Clausius–Clapeyron law for the field-induced polar phase

A film with a double hysteresis loop is modelled here by two phases: a nonpolar one, stable at zero field, and a polar one, stable above a coexistence field E*. If the two phases have equal permittivity, and the polar phase carries polarisation P along the field, then

E* = (g_polar − g_nonpolar)/P and dE*/dT = (s_nonpolar − s_polar)/P.

Here g is taken at zero field and s at the coexistence point (T, E*). If P does not depend on temperature, the zero-field entropies give the same slope. The derivation starts from the first and second laws.

Premises and conventions

1. The film lies between two ideal metal electrodes. Its reference area A and reference thickness d are fixed numbers. With voltage V and free charge Q on the positive electrode, define E = V/d and D = Q/A.

2. The lateral dimensions are held fixed and no external force acts on the top surface. The surroundings therefore do no mechanical work on the film.

3. All energies and entropies are divided by the reference volume A·d, so both phases are compared for the same amount of material.

4. The phases may stand side by side as columns that run through the whole thickness. Each column sees the same V. The energy of the walls between columns and the interaction between columns are left out.

5. Each phase has a branch of states that extends from E = 0 to the fields considered, on which

D_n = εE (nonpolar),
D_p = P + εE (polar, aligned with the field).

The permittivity ε(T) is the same in both phases, and P(T) > 0 does not depend on E. The indexes n and p mean nonpolar and polar.

6. The film and its electrodes are symmetric, so the polar phase with reversed polarisation has the same zero-field energy and the same ε.

Step 1: the potential at fixed temperature and voltage

Let U be the internal energy and S the entropy. In a small change the film absorbs heat δq and receives electrical work V dQ:

dU = δq + V dQ.

Define Ω = U − TS − VQ. At fixed T and V,

dΩ = dU − T dS − V dQ = δq − T dS.

The second law, T dS ≥ δq, gives dΩ ≤ 0. The stable state at fixed T and V is therefore the one with the lowest Ω.

For a reversible change δq = T dS, so dU = T dS + V dQ. When T and V also vary,

dΩ = −S dT − Q dV.

Divide by A·d and write g = Ω/(A·d) and s = S/(A·d). Since Q dV/(A·d) = D dE,

dg = −s dT − D dE.  (1)

Hence s = −∂g/∂T at fixed E, and D = −∂g/∂E at fixed T.

Step 2: the condition for coexistence

Let a fraction x of the area be polar. By premise 4,

g(x) = (1 − x) g_n + x g_p.

This is a straight line in x. If g_p < g_n its minimum lies at x = 1, and if g_p > g_n it lies at x = 0. A mixture with 0 < x < 1 is an equilibrium state if and only if

g_n(T, E) = g_p(T, E).  (2)

Step 3: the coexistence field

Integrate D = −∂g/∂E from zero field at fixed T, using premise 5:

g_n(T, E) = g_n0(T) − εE²/2,
g_p(T, E) = g_p0(T) − PE − εE²/2.  (3)

The index 0 marks zero field. The reversed polar phase has +PE in place of −PE. For E > 0 it lies higher than the aligned one by 2PE, so it is not the stable phase there.

Write Δg0 = g_p0 − g_n0. Subtracting the two lines of (3) cancels the dielectric terms:

g_n − g_p = PE − Δg0.

Condition (2) makes this zero, so

E* = Δg0/P = (g_p0 − g_n0)/P.  (4)

A positive E* requires Δg0 > 0: the nonpolar phase must be the stable one at zero field. With (4) the difference takes the form

g_n − g_p = P(E − E*).  (5)

The polar phase is favoured above E*, the nonpolar phase below it.

Step 4: the slope of the coexistence line

Move along the line E = E*(T). Since g_n = g_p at each of its points, dg_n = dg_p along it. Insert (1) for each phase:

−s_n dT − D_n dE* = −s_p dT − D_p dE*.

Collect terms:

(D_p − D_n) dE* = (s_n − s_p) dT.

By premise 5, D_p − D_n = P. Therefore

dE*/dT = (s_n − s_p)/P, with both entropies taken at (T, E*).  (6)

Step 5: zero-field entropies

Differentiating (3) with respect to T at fixed E gives

s_n = s_n0 + (dε/dT)E²/2,
s_p = s_p0 + (dP/dT)E + (dε/dT)E²/2.

The dielectric parts cancel in the difference, and (6) becomes

dE*/dT = [s_n0 − s_p0 − E* dP/dT]/P.  (7)

Direct differentiation of (4) gives the same expression, because dΔg0/dT = s_n0 − s_p0. If P is independent of temperature, the last term vanishes and

dE*/dT = (s_n0 − s_p0)/P.  (8)

The sign follows at once. If the nonpolar phase has the larger entropy, heating raises E*, and a larger voltage is needed to make the polar phase stable.

The slope also fixes the heat of the transition. In a reversible conversion from nonpolar to polar at (T, E*), the film releases per unit volume

T(s_n − s_p) = T P dE*/dT.  (9)

Step 6: what equal permittivity contributes

Suppose instead that the polar phase has permittivity ε + δ, with δ independent of E. Then D_p − D_n = P + δE, and the integration of Step 3 gives the coexistence condition

Δg0 = PE* + δE*²/2, or Δg0/P = E*[1 + δE*/(2P)].

The slope becomes dE*/dT = (s_n − s_p)/(P + δE*). Setting δ = 0 restores (4) and (6). The ratio δE*/P thus measures the effect of the equal-permittivity premise.

Step 7: reading E* from a double loop

Add one premise: the film switches in either direction when the new phase is lower in g by the same threshold w(T) > 0. From (5),

forward switching: P(E_f − E*) = w,
back switching: P(E* − E_b) = w.

Adding and subtracting these conditions gives

E* = (E_f + E_b)/2,
w = P(E_f − E_b)/2.  (10)

The back field is positive if PE* > w, that is, if Δg0 > w. The film then returns to the nonpolar phase before the voltage reaches zero. By premise 6 the same happens with reversed signs at negative voltage, so there are two separate loops.

Numerical illustration: a model film of Si-doped HfO₂

Take a model film of thickness 10 nm with double hysteresis loops. Its polarisation is assumed to be P = 0.2 C/m² at both temperatures. Its switching voltages are set as follows.

At 300 K: forward 1.5 V, back 0.5 V.
At 350 K: forward 1.6 V, back 0.7 V.

First, find the coexistence fields. Equation (10) with E = V/d gives

E*(300 K) = 0.100 V/nm,
E*(350 K) = 0.115 V/nm.

Second, find the zero-field energy differences. Equation (4), in the form Δg0 = PE*, gives 20 J/cm³ at the lower temperature and 23 J/cm³ at the higher one. The thresholds from (10) are w = 10 J/cm³ and 9 J/cm³. At each temperature Δg0 exceeds w, as a double loop requires.

Third, find the slope. Between the two temperatures its mean value is

ΔE*/ΔT = 3.00 × 10⁵ V/(m K).

For this thickness the coexistence voltage E*d rises by 0.00300 V per kelvin.

Fourth, find the entropy difference. Since P is constant, integrating (8) over the interval shows that P ΔE*/ΔT is the mean of s_n0 − s_p0:

s_n0 − s_p0 = 0.0600 J/(cm³ K).

The nonpolar phase of the model has the larger entropy.

Finally, assume that this entropy difference is constant over the interval. Equation (9) then gives the heat released in a reversible conversion to the polar phase at 300 K:

T(s_n − s_p) = 18 J/cm³.

These values belong to the model film.

Step 7 is illustrated by plotting the switching fields of the model film and the coexistence field E* against temperature, for d = 10 nm, P = 0.2 C/m² and a constant entropy difference. At both temperatures E* lies midway between the forward and back switching fields. It rises from 0.100 V/nm at 300 K to 0.115 V/nm at 350 K, with the polar phase stable above the line and the nonpolar phase below it.

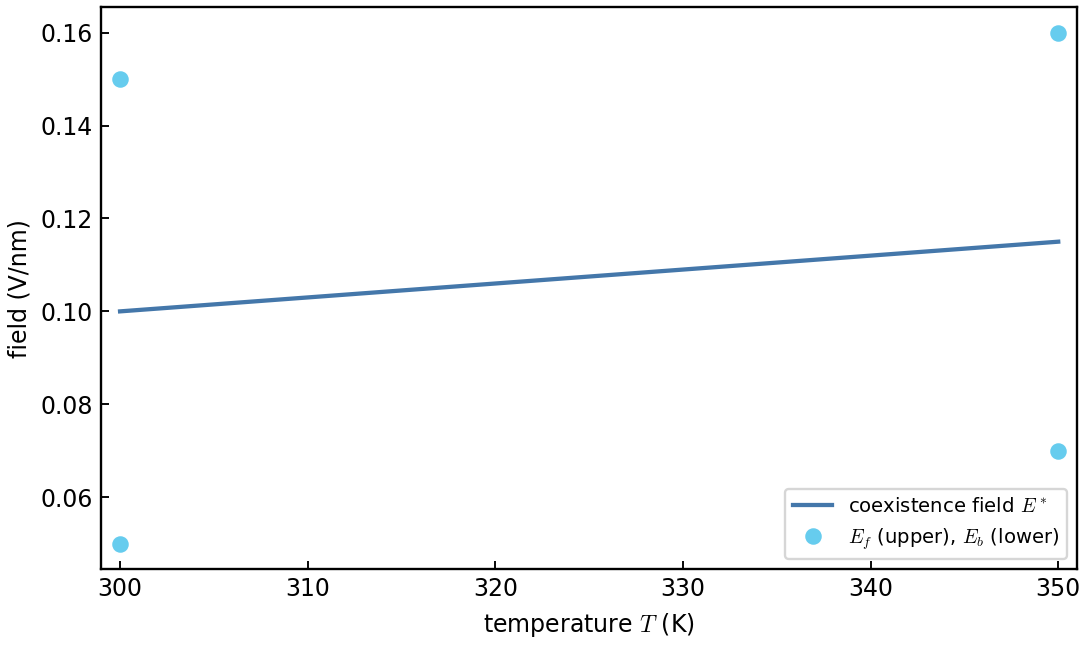

